\section*{How an electronuclear ordering temperature responds to change}

A model rare-earth intermetallic becomes magnetic at $T_c=54$~mK. Its exchange is too weak to order the electrons by themselves, and the transition needs the nuclear spins. Which way does $T_c$ move, and how far, if the hyperfine coupling, the exchange or the crystal-field gap is changed while everything else is held fixed?

At each \textbf{Predict} line, cover the text below it and commit yourself to a sign and a rough size before reading on.

\section*{1. The model and its conventions}

The magnetic ions sit on a Bravais lattice. Each has two singlet crystal-field states, $|0\rangle$ at energy zero and $|1\rangle$ at energy $\Delta>0$. Angular momenta are in units of $\hbar$, so $J^z$ and $I^z$ are pure numbers. Within the two states the only nonzero component of the electronic angular momentum is
\begin{equation}
J^z=\alpha\big(|0\rangle\langle1|+|1\rangle\langle0|\big),\qquad \alpha>0 .
\end{equation}
Neither singlet carries a moment on its own; a moment appears when a field mixes them. With nuclear spin $I$ on every ion, the Hamiltonian is
\begin{equation}
H=\sum_i\Big(\Delta|1\rangle\langle1|_i+A\,I_i^zJ_i^z\Big)-\frac12\sum_{i\ne j}\mathcal J_{ij}J_i^zJ_j^z .
\end{equation}
Positive $\mathcal J_{ij}$ favours parallel moments. The Fourier transform $\mathcal J(\mathbf q)=\sum_j\mathcal J_{ij}e^{-i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}$ has its maximum at $\mathbf q=\mathbf Q$, with $\mathcal J(\mathbf Q)>0$.

In mean field, ion $i$ feels $h_i=\sum_j\mathcal J_{ij}\langle J_j^z\rangle$, an energy that enters as $-h_iJ_i^z$. For a moment pattern $M\cos(\mathbf Q\cdot\mathbf r_i)$ this gives $h_i=\mathcal J(\mathbf Q)\langle J_i^z\rangle$. If $\chi$ is the response $\langle J^z\rangle/h$ of one ion to a small field, the zero-moment state loses stability when
\begin{equation}
\mathcal J(\mathbf Q)\,\chi(T_c)=1 .
\label{eq:stab}
\end{equation}
This condition defines $T_c$ here.

\section*{2. What one ion does}

Since $I^z$ commutes with $H$, let the nucleus be in the state $I^z=m$. The electrons then feel the total field $b=h-Am$, and the lower eigenvalue of the two-state problem is
\begin{equation}
E=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\alpha^2b^2}\;\simeq\;-\frac{\chi_0}{2}\,b^2,
\qquad \chi_0=\frac{2\alpha^2}{\Delta},
\label{eq:ground}
\end{equation}
for $\alpha|b|\ll\Delta$. The induced moment is $-\partial E/\partial h=\chi_0b$.

\textbf{Predict.} Switch the nuclei off, $A=0$. Can cooling make the electrons order if $\mathcal J(\mathbf Q)\chi_0<1$?

It cannot produce the instability. With both singlets thermally occupied, the two-level free energy gives $\chi=\chi_0\tanh(\Delta/2kT)$. This never exceeds $\chi_0$, so condition \eqref{eq:stab} is never met. Such a system is called subcritical, and its distance from threshold is measured by
\begin{equation}
x=\mathcal J(\mathbf Q)\chi_0,\qquad 0<x<1 .
\end{equation}

Now switch the nuclei on. Let $kT\ll\Delta$, so that only the lower electronic level is occupied. Expanding $-\chi_0(h-Am)^2/2$ gives the nuclear levels
\begin{equation}
E_m=-\frac{\chi_0h^2}{2}+\chi_0A\,h\,m-\frac{\chi_0A^2m^2}{2}.
\label{eq:levels}
\end{equation}
The middle term is a Zeeman splitting: the field polarises the electrons, and the electrons pass a field on to the nucleus. If the last term is small compared with $kT$, all $m$ are equally populated at $h=0$. Because the average of $m^2$ over $m=-I,\dots,I$ is $I(I+1)/3$, a small $h$ produces
\begin{equation}
\langle I^z\rangle=-\frac{\chi_0A\,h}{kT}\,\frac{I(I+1)}{3}.
\end{equation}
The polarised nucleus acts back on the electrons. Inserting $\langle I^z\rangle$ into $\langle J^z\rangle=\chi_0(h-A\langle I^z\rangle)$ gives
\begin{equation}
\chi=\chi_0+\frac{\chi_0^2A^2I(I+1)}{3kT}.
\label{eq:chi}
\end{equation}
The temperature-independent response has gained a Curie term. Its factor $\chi_0A$ appears twice, once for the way to the nucleus and once for the way back.

\section*{3. The ordering temperature}

Putting \eqref{eq:chi} into \eqref{eq:stab} and solving for the temperature yields
\begin{equation}
kT_c=\frac{\mathcal J(\mathbf Q)A^2\chi_0^2\,I(I+1)}{3\,[1-\mathcal J(\mathbf Q)\chi_0]}
=\frac{I(I+1)}{3}\,A^2\chi_0\,\frac{x}{1-x}.
\label{eq:tc}
\end{equation}
The second form separates a nuclear energy scale, $A^2\chi_0$, from an electronic enhancement, $x/(1-x)$. The premises are mean field, $kT_c\ll\Delta$, $\alpha|A|I\ll\Delta$ and $\chi_0A^2I^2/2\ll kT_c$, with the induced corrections to $x$ small compared with $1-x$.

For small fractional steps, logarithmic derivatives of \eqref{eq:tc} give the response:
\begin{equation}
\frac{\partial\ln T_c}{\partial\ln|A|}=2,\qquad
\frac{\partial\ln T_c}{\partial\ln\mathcal J(\mathbf Q)}=\frac{1}{1-x},\qquad
\frac{\partial\ln T_c}{\partial\ln\Delta}=-\Big(1+\frac{1}{1-x}\Big).
\label{eq:sens}
\end{equation}

\section*{4. The reference crystal}

The model parameters are assumed: $\Delta=1$~meV, $\alpha=2$, $A=0.0045$~meV and $I=5/2$. They give $\chi_0=8.00$~meV$^{-1}$. The exchange is then fixed by requiring $T_c=54$~mK. Solving \eqref{eq:tc} for it,
\begin{equation}
\mathcal J(\mathbf Q)=\frac{kT_c}{\chi_0kT_c+A^2\chi_0^2I(I+1)/3}=0.113\ \text{meV},\qquad x=0.908.
\label{eq:inv}
\end{equation}
The system is subcritical, and $1/(1-x)=10.8$.

The ratios that had to be small are $kT_c/\Delta=0.00465$, $\alpha AI/\Delta=0.0225$ and $\chi_0A^2I^2/(2kT_c)=0.109$. Keeping both electronic levels and all six nuclear states without expanding in $A$ gives a mean-field ordering temperature of 55.1~mK, within 5 percent of the reference value.

\section*{5. Change one: a stronger hyperfine coupling}

\textbf{Predict.} Raise $A$ by 10 percent. Does $T_c$ rise or fall, and by what fraction? What happens if $A$ changes sign instead?

\emph{Reasoning.} A stronger coupling gives the nuclei a larger field and returns a larger field to the electrons. Both steps grow, so $T_c$ rises, by roughly twice the fractional change in $A$. The electronic enhancement does not contain $A$ and stays put. Reversing the sign of $A$ reverses the nuclear polarisation, but also the field produced by a given polarisation. The two reversals cancel, so $T_c$ does not move.

\emph{Calculation.} Equation \eqref{eq:tc} is quadratic in $A$:
\begin{equation}
\frac{T_c'}{T_c}=(1+\epsilon)^2=1.21,\qquad T_c'=65.3\ \text{mK},
\end{equation}
where $\epsilon$ is the fractional increase in $A$.

\section*{6. Change two: exchange up, exchange down}

\textbf{Predict.} Restore $A$ and raise $\mathcal J(\mathbf Q)$ by only 2 percent. Is the effect larger or smaller than that of the 10 percent change in $A$? Then lower the exchange by 2 percent from its reference value. Is the loss as large as the gain?

\emph{Reasoning.} Exchange feeds the moment back to itself, so $T_c$ rises with it. The important quantity is not $x$ but the gap to threshold, $1-x$. A small fractional increase in $x$ removes a much larger fraction of that gap. By \eqref{eq:sens}, the small-step estimate is a change of 21.7 percent in either direction. A step up, however, also makes the next step more effective, while a step down makes it less effective. The gain must therefore exceed the loss.

\emph{Calculation.} For a fractional change $\delta$ in exchange,
\begin{equation}
\frac{T_c'}{T_c}=\frac{(1+\delta)(1-x)}{1-(1+\delta)x}.
\label{eq:jchange}
\end{equation}
The upward step gives 68.6~mK, a gain of 27.0 percent. The downward step gives 44.2~mK, a loss of 18.1 percent. The small-step estimate lies between these two sizes. The upward step in exchange also beats the 10 percent step in $A$, although it is five times smaller.

\section*{7. Change three: a wider crystal-field gap}

\textbf{Predict.} Return to the reference crystal and widen $\Delta$ by 2 percent at fixed $\alpha$. Does $T_c$ fall by more or by less than it did when exchange was lowered by 2 percent?

\emph{Reasoning.} A wider gap makes the singlets harder to mix, so $\chi_0$ falls and $T_c$ falls with it. There are two losses. The enhancement $x/(1-x)$ shrinks, much as it did when exchange was lowered. The nuclear scale $A^2\chi_0$ shrinks as well, a loss that the exchange change did not have. The fall should therefore be slightly larger.

\emph{Calculation.} With $\Delta'=(1+\delta)\Delta$, both $\chi_0$ and $x$ are divided by $1+\delta$, and
\begin{equation}
\frac{T_c'}{T_c}=\frac{1-x}{(1+\delta)(1+\delta-x)}=0.806.
\end{equation}
The new ordering temperature is 43.5~mK, below the 44.2~mK reached by lowering exchange.

\section*{8. Change four: a larger matrix element}

\textbf{Predict.} From the reference crystal, raise $\alpha$ by 1 percent at fixed $\Delta$. Compare the result with the 2 percent increase in exchange. Which raises $T_c$ more?

\emph{Reasoning.} Because $\chi_0$ contains $\alpha^2$, a step of 1 percent in $\alpha$ raises $x$ by slightly more than 2 percent. That alone matches and just exceeds the exchange change. In addition, $A^2\chi_0$ rises. The matrix element wins.

\emph{Calculation.} Let $\kappa=(\alpha'/\alpha)^2$. Then $\chi_0$ and $x$ are each multiplied by $\kappa$, so
\begin{equation}
\frac{T_c'}{T_c}=\frac{\kappa^2(1-x)}{1-\kappa x}=1.30,\qquad T_c'=70.1\ \text{mK},
\end{equation}
compared with 68.6~mK for the exchange change.

\section*{9. Change five: half the exchange}

\textbf{Predict.} Cut $\mathcal J(\mathbf Q)$ to half its reference value. Does the order disappear?

\emph{Reasoning.} The electronic enhancement collapses, so $T_c$ must drop far. Yet the nuclear Curie response keeps growing on cooling, and any positive exchange should eventually be enough. The drop may also carry the system outside a premise of \eqref{eq:tc}, so this must be checked.

\emph{Calculation.} Now $x=0.454$, and \eqref{eq:tc} returns 4.56~mK. At that temperature $\chi_0A^2I^2/2$ exceeds $kT$, so the last term of \eqref{eq:levels} cannot be dropped. Keeping it gives the nuclear states unequal weights at $h=0$:
\begin{equation}
\chi=\chi_0+\frac{\chi_0^2A^2}{kT}\,\overline{m^2},\qquad
\overline{m^2}=\frac{\sum_m m^2\,e^{\chi_0A^2m^2/2kT}}{\sum_m e^{\chi_0A^2m^2/2kT}} .
\label{eq:chifull}
\end{equation}
The weights grow with $m^2$, so $\overline{m^2}$ is at least $I(I+1)/3$. The Curie term therefore still grows without bound as $T\to0$. For every $x$ between 0 and 1, and every nonzero $A$ with $\alpha|A|I\ll\Delta$, condition \eqref{eq:stab} is met at some positive temperature. Within this mean-field model, the nuclei make order inevitable.

The new temperature follows from
\begin{equation}
kT_c=A^2\chi_0\,\overline{m^2}(T_c)\,\frac{x}{1-x},
\end{equation}
whose solution is $T_c=6.10$~mK. Order survives, at 11.3 percent of the reference temperature. The larger nuclear weights at high $|m|$ place this value above the result of \eqref{eq:tc}.

\section*{10. A last prediction: undoing a change}

\textbf{Predict.} The gap has been widened by 2 percent. You may adjust only the exchange. To bring $T_c$ back to 54~mK, must you raise $\mathcal J(\mathbf Q)$ by exactly 2 percent, by less, or by more?

\emph{Reasoning.} An increase of 2 percent would restore $x$, and with it the enhancement. The nuclear scale $A^2\chi_0$ would still be too small. The enhancement must therefore end up above its old value, which takes a little more exchange.

\emph{Calculation.} Use \eqref{eq:inv} with the reduced $\chi_0$ and the old $T_c$. The required exchange is 0.1160~meV, an increase of 2.18 percent.

\section*{11. Your predictions, collected}

Each row changes one parameter of the reference crystal, for which $T_c=54$~mK.

\begin{center}
\begin{tabular}{lcc}
Change & Direction of $T_c$ & New $T_c$ (mK)\\ \hline
$A$ up 10 percent & up & 65.3\\
$\mathcal J(\mathbf Q)$ up 2 percent & up & 68.6\\
$\mathcal J(\mathbf Q)$ down 2 percent & down & 44.2\\
$\Delta$ up 2 percent & down & 43.5\\
$\alpha$ up 1 percent & up & 70.1\\
$\mathcal J(\mathbf Q)$ halved & down & 6.10
\end{tabular}
\end{center}

The hyperfine coupling sets the scale of $T_c$ through $A^2$. The electronic parameters also move the distance to threshold, and near $x=1$ that distance controls the response.

Equal fractional changes in $\alpha$, $\mathcal J(\mathbf Q)$, $A$ and $\Delta$ are compared in the figure, which plots $T_c$ from \eqref{eq:tc} as each is varied alone by up to 2 percent either way. The others keep their reference values, $\alpha=2$, $\mathcal J(\mathbf Q)=0.113$~meV, $A=0.0045$~meV and $\Delta=1$~meV, with $I=5/2$ throughout. The curve for $\alpha$ is the steepest and that for $A$ is nearly flat, while $\mathcal J(\mathbf Q)$ and $\Delta$ move $T_c$ in opposite directions by similar amounts.

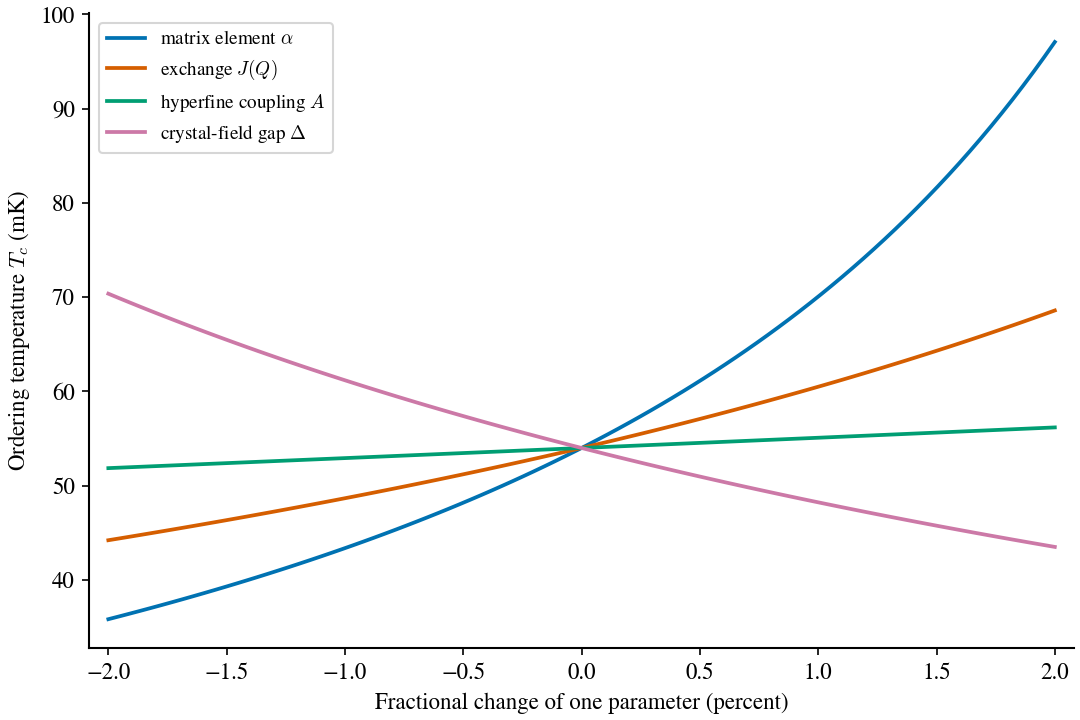

